# Poirier–Tarantola logarithmic equation of state

## Statement

**Conventions.** Pressure $P$ is positive in compression. The temperature $T$ is fixed, and all derivatives are taken at this $T$. The isothermal bulk modulus is $K=-V\,dP/dV$. Primes on $K$ denote derivatives with respect to $P$, and the subscript 0 denotes the value at $P=0$. The logarithm is natural. Two abbreviations are used throughout:

$$u=\ln\frac{V_0}{V},\qquad a=K_0'-2 .$$

Thus $u$ is positive in compression and $V=V_0e^{-u}$.

**Premises.**

1. The solid has a smooth Helmholtz free energy $F(V)$ at the fixed temperature, and $P=-dF/dV$.
2. The volume $V_0$ is the equilibrium volume at $P=0$, and $K_0>0$.
3. The deformation is a uniform scaling: every length changes by the same factor $(V/V_0)^{1/3}$. A cubic crystal that stays cubic under hydrostatic pressure satisfies this premise.
4. The free energy is a polynomial of third degree in the Hencky (logarithmic) strain. This is the constitutive assumption that defines the equation of state.

**Result.** The free energy and the pressure are

$$F=F_0+K_0V_0\left[\frac{u^2}{2}+\frac{(K_0'-2)\,u^3}{6}\right],\tag{1}$$

$$P=K_0\,\frac{V_0}{V}\left[u+\frac{K_0'-2}{2}\,u^2\right].\tag{2}$$

At $T=0$ the free energy $F$ equals the internal energy $E$, and (1) is then the energy–volume relation.

**Corollaries.**

- The bulk modulus is
$$K=K_0e^{u}D(u),\qquad D(u)=1+(1+a)u+\frac{a}{2}u^2.\tag{3}$$
- Its pressure derivative is
$$K'=1+\frac{1+a+au}{D(u)}.\tag{4}$$
- The second derivative at zero pressure is not free:
$$K_0K_0''=-\left(K_0'^2-3K_0'+3\right).\tag{5}$$
- If $K_0'\ge 2$, every $P\ge 0$ belongs to one and only one $u\ge 0$. As $u$ grows from zero without bound, $K'$ falls from $K_0'$ and tends to 1.
- The Gibbs free energy $G=F+PV$ is
$$G=G_0+K_0V_0\left[u+\frac{1+a}{2}u^2+\frac{a}{6}u^3\right].\tag{6}$$

## Proof

### Step 1. From Hencky strain to the variable $u$

Under uniform scaling a length $l_0$ becomes $l=l_0(V/V_0)^{1/3}$. The Hencky strain is the integral of the length increments, each divided by the current length:

$$\varepsilon=\int_{l_0}^{l}\frac{ds}{s}=\ln\frac{l}{l_0}=\frac13\ln\frac{V}{V_0}=-\frac{u}{3}.$$

Since $\varepsilon$ is proportional to $u$, a polynomial of third degree in $\varepsilon$ is a polynomial of third degree in $u$. Premise 4 can therefore be applied in terms of $u$.

### Step 2. Derivatives of the free energy

This step uses premises 1 and 2 and holds for any smooth $F(V)$. From $V=V_0e^{-u}$ it follows that $dV/du=-V$. Hence

$$\frac{dP}{du}=\frac{dP}{dV}\frac{dV}{du}=-V\frac{dP}{dV}=K,\qquad \frac{dK}{du}=K'\frac{dP}{du}=KK'.$$

The first derivative of the free energy is

$$\frac{dF}{du}=\frac{dF}{dV}\frac{dV}{du}=(-P)(-V)=PV.\tag{7}$$

Differentiating the product $PV$ gives

$$\frac{d^2F}{du^2}=V\frac{dP}{du}+P\frac{dV}{du}=V(K-P).\tag{8}$$

A further differentiation gives

$$\frac{d^3F}{du^3}=V(KK'-K)-V(K-P)=V\left[K(K'-2)+P\right].\tag{9}$$

For the fourth derivative, the bracket in (9) has the derivative

$$\frac{d}{du}\left[K(K'-2)+P\right]=KK'(K'-2)+K\cdot K''K+K .$$

The factor $V$ contributes the negative of (9). Collecting the terms gives

$$\frac{d^4F}{du^4}=V\left[K\left(KK''+K'^2-3K'+3\right)-P\right].\tag{10}$$

At $u=0$ the pressure vanishes and $V=V_0$. The first three derivatives there are

$$\left.\frac{dF}{du}\right|_0=0,\qquad \left.\frac{d^2F}{du^2}\right|_0=K_0V_0,\qquad \left.\frac{d^3F}{du^3}\right|_0=K_0V_0(K_0'-2).\tag{11}$$

### Step 3. The free energy

By premise 4, $F$ is a polynomial of third degree in $u$. Such a polynomial equals its Taylor polynomial of third degree about $u=0$:

$$F=F_0+u\left.\frac{dF}{du}\right|_0+\frac{u^2}{2}\left.\frac{d^2F}{du^2}\right|_0+\frac{u^3}{6}\left.\frac{d^3F}{du^3}\right|_0 .$$

Inserting (11) gives (1). With $u=-3\varepsilon$ the same energy reads

$$F=F_0+\frac{9K_0V_0}{2}\left[\varepsilon^2-(K_0'-2)\varepsilon^3\right].$$

The cubic term is absent for $K_0'=2$. For $K_0'>2$ it raises the energy in compression, where $\varepsilon<0$, and lowers it in expansion.

### Step 4. The pressure

Equation (7) gives $P=(1/V)\,dF/du$. Differentiating (1) yields

$$\frac{dF}{du}=K_0V_0\left[u+\frac{K_0'-2}{2}u^2\right].$$

Division by $V$ produces (2). The factor $V_0/V=e^u$ thus comes from the change of variable from $V$ to $u$.

### Step 5. The bulk modulus

Write (2) as $P=K_0e^u(u+au^2/2)$. Since $K=dP/du$, the product rule gives

$$K=K_0e^u\left[u+\frac a2u^2+1+au\right]=K_0e^u\left[1+(1+a)u+\frac a2u^2\right],$$

which is (3). At $u=0$ it returns $K=K_0$, as required.

### Step 6. The first pressure derivative

From Step 2, $K'=(dK/du)/K$. Logarithmic differentiation of (3) gives

$$K'=1+\frac{1}{D}\frac{dD}{du},\qquad \frac{dD}{du}=1+a+au,$$

which is (4). At $u=0$ the result is $K'=2+a=K_0'$. The parameter in (2) is therefore the pressure derivative of the modulus, as its name says.

### Step 7. The second pressure derivative

The fourth derivative of a polynomial of third degree vanishes at every $u$. Setting (10) to zero and dividing by $VK$, where $K\ne0$, gives

$$KK''=\frac PK-\left(K'^2-3K'+3\right).\tag{12}$$

At zero pressure the first term on the right vanishes, and (5) remains. The quadratic form has no real root, because

$$K_0'^2-3K_0'+3=\left(K_0'-\tfrac32\right)^2+\tfrac34>0 .$$

Thus $K_0''$ is negative for every real $K_0'$.

The origin of this constraint can be made explicit by adding one more term. Let $b$ be a dimensionless number and let the bracket in (1) be extended by $bu^4/24$. The fourth derivative at $u=0$ is then $K_0V_0b$, and (10) gives

$$b=K_0K_0''+K_0'^2-3K_0'+3 .$$

The corresponding pressure is

$$P=K_0\frac{V_0}{V}\left[u+\frac{K_0'-2}{2}u^2+\frac b6u^3\right].$$

Choosing $b$ is equivalent to choosing $K_0''$ at given $K_0$ and $K_0'$. The third-degree equation (2) is the case $b=0$.

### Step 8. Behaviour in compression

Let $a\ge0$, that is, $K_0'\ge2$. For $u\ge0$ every term of $D$ is non-negative and the first is 1, so $D>0$ and $K>0$. Since $dP/du=K$, the pressure increases strictly with $u$. It starts at $P=0$, and it is unbounded because $P\ge K_0ue^u$. Every $P\ge0$ therefore belongs to one and only one $u\ge0$.

Differentiating (4) by the quotient rule gives

$$\frac{dK'}{du}=\frac{aD-(1+a+au)^2}{D^2}=-\frac{1+a+a^2+a(1+a)u+\frac12a^2u^2}{D^2}.\tag{13}$$

The numerator after the minus sign is positive for $a\ge0$ and $u\ge0$. Hence $K'$ decreases strictly as the compression increases.

The limit follows from (4). If $a>0$, the fraction has a numerator of first degree and a denominator of second degree in $u$, so it tends to zero. If $a=0$, the fraction is $1/(1+u)$, which also tends to zero. In both cases $K'\to1$ as $u\to\infty$.

The condition $K_0'\ge2$ is needed for this conclusion. If $a<0$, then $D(0)=1$ while $D\to-\infty$ as $u\to\infty$. The function $D$ then vanishes at some finite positive $u$. There $K=0$, and the branch with positive bulk modulus that starts at $V_0$ ends.

### Step 9. Stability limit in expansion

Stability against a uniform change of volume requires $K>0$, hence $D>0$. For $a>0$ the roots of $D$ are

$$u_\pm=\frac{-(1+a)\pm\sqrt{1+a^2}}{a}.$$

Their product $2/a$ is positive and their sum $-2(1+a)/a$ is negative, so both roots are negative. Starting from $u=0$ and expanding the solid, the first root reached is $u_+$. Multiplying its numerator and denominator by $1+a+\sqrt{1+a^2}$ gives

$$u_s=-\frac{2}{1+a+\sqrt{1+a^2}}.\tag{14}$$

This form also covers $a=0$, where $D=1+u$ vanishes at $u=-1$. The branch that contains $V_0$ thus has $K>0$ for all $u>u_s$, and its largest hydrostatic tension is $-P(u_s)$. Stability against shear is a separate condition, on which $F(V)$ gives no information.

### Step 10. The Gibbs free energy

Equation (2) gives $PV=K_0V_0(u+au^2/2)$. Adding this to (1) and using $G_0=F_0$, which holds because $P=0$ at $V_0$, gives (6). Its derivative is $dG/du=K_0V_0D=VK$. Division by $dP/du=K$ returns the thermodynamic relation $dG/dP=V$.

### Step 11. Sensitivity to $K_0'$

Let $P$ and $K_0$ be held fixed while $K_0'$ varies. Differentiating $P/K_0=e^u(u+au^2/2)$ with respect to $a$ gives

$$0=e^uD\,\frac{\partial u}{\partial a}+e^u\frac{u^2}{2},\qquad\text{so}\qquad \frac{\partial u}{\partial a}=-\frac{u^2}{2D}.$$

Since $V/V_0=e^{-u}$ and $\partial a/\partial K_0'=1$,

$$\left.\frac{\partial(V/V_0)}{\partial K_0'}\right|_{P,K_0}=\frac{V}{V_0}\,\frac{u^2}{2D(u)}.\tag{15}$$

For $D>0$ and $P>0$ the right-hand side is positive: a larger $K_0'$ leaves a larger volume at the same pressure. $\blacksquare$

## Illustration: platinum compressed statically to 300 GPa

**Data and model.** The isotherm is that of $T=0$. The bulk modulus of face-centred cubic platinum at 0 K is 288.4 GPa (compiled value, Changle Li 2021), taken here as $K_0$ at zero pressure. The isothermal and adiabatic moduli are related by $K_S=K_T(1+\alpha\gamma T)$, with volume expansivity $\alpha$ and Grüneisen parameter $\gamma$. For finite $\alpha\gamma$ they coincide at $T=0$, so no conversion is needed. The pressure derivative is an assumed parameter, $K_0'=$ 5. The model also assumes that the crystal remains face-centred cubic over the whole pressure range. The results below are those of this model.

**Solving for the compression.** The reduced pressure is $P/K_0=$ 1.0402. Equation (2) becomes

$$e^u\left(u+\frac a2u^2\right)=\frac{P}{K_0}.$$

Because $K_0'\ge2$, Step 8 guarantees a single non-negative root. Numerical solution gives $u=$ 0.41962.

Substitution confirms it. The exponential is $e^u=$ 1.5214 and the bracket is 0.68374. Their product is 1.0402, which is the reduced pressure.

**Volume and elastic response.** The volume ratio is $V/V_0=e^{-u}$. Equations (3) and (4) then give the modulus and its pressure derivative. Repeating the calculation at two lower pressures gives the following table.

| $P$ (GPa) | $u$ | $V/V_0$ | $K$ (GPa) | $K'$ |
|---:|---:|---:|---:|---:|
| 100 | 0.2126 | 0.8085 | 684.2 | 3.42 |
| 200 | 0.3321 | 0.7174 | 1002 | 3.00 |
| 300 | 0.4196 | 0.6573 | 1291 | 2.79 |

At 300 GPa the model has lost 34.3 percent of its initial volume. The derivative $K'$ has fallen below its initial value but remains above its limit of 1, in accordance with Step 8.

**Energy.** At $T=0$ equation (1) gives the work of compression per unit of initial volume:

$$\frac{E-E_0}{V_0}=K_0\left[\frac{u^2}{2}+\frac{a\,u^3}{6}\right].$$

At the highest pressure this is 36.0 GPa, where 1 GPa equals 1 kJ/cm³. The enthalpy rise per unit of initial volume, from (6) at $T=0$, is 233 GPa.

**Effect of the assumed parameter.** Equation (15) gives $\partial(V/V_0)/\partial K_0'=$ 0.0197 at 300 GPa. A small change $\delta K_0'$ therefore shifts the calculated volume ratio, to first order, by this number times $\delta K_0'$. For the stated parameters, the volume ratio at 300 GPa is 0.6573.

How strongly does the calculated compression of platinum depend on the assumed $K_0'$? The plot shows $V/V_0$ against pressure for $K_0'=3$, 5 and 7, with $K_0$ held fixed at 288.4 GPa. The curves nearly coincide at low pressure and separate as the pressure rises, with the larger $K_0'$ leaving the larger volume.

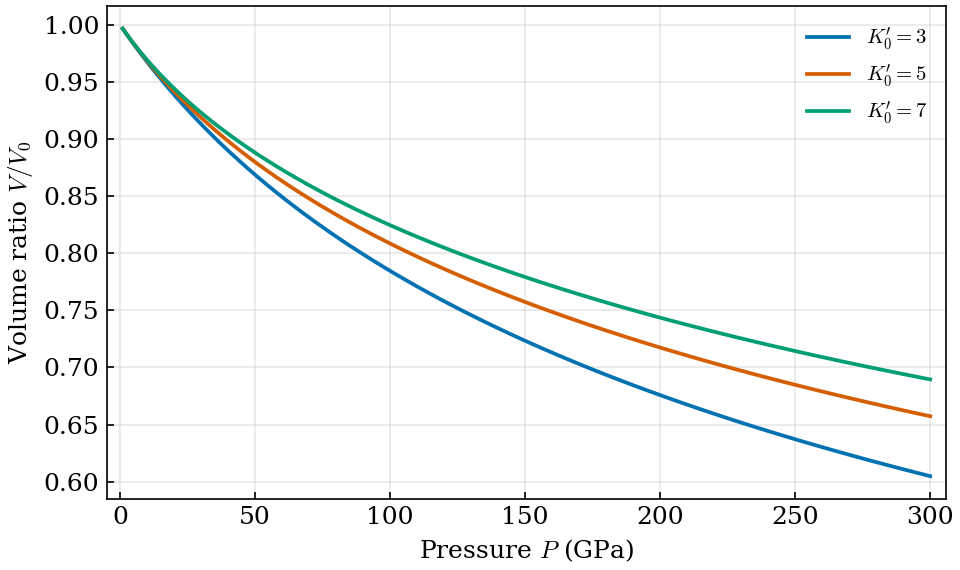

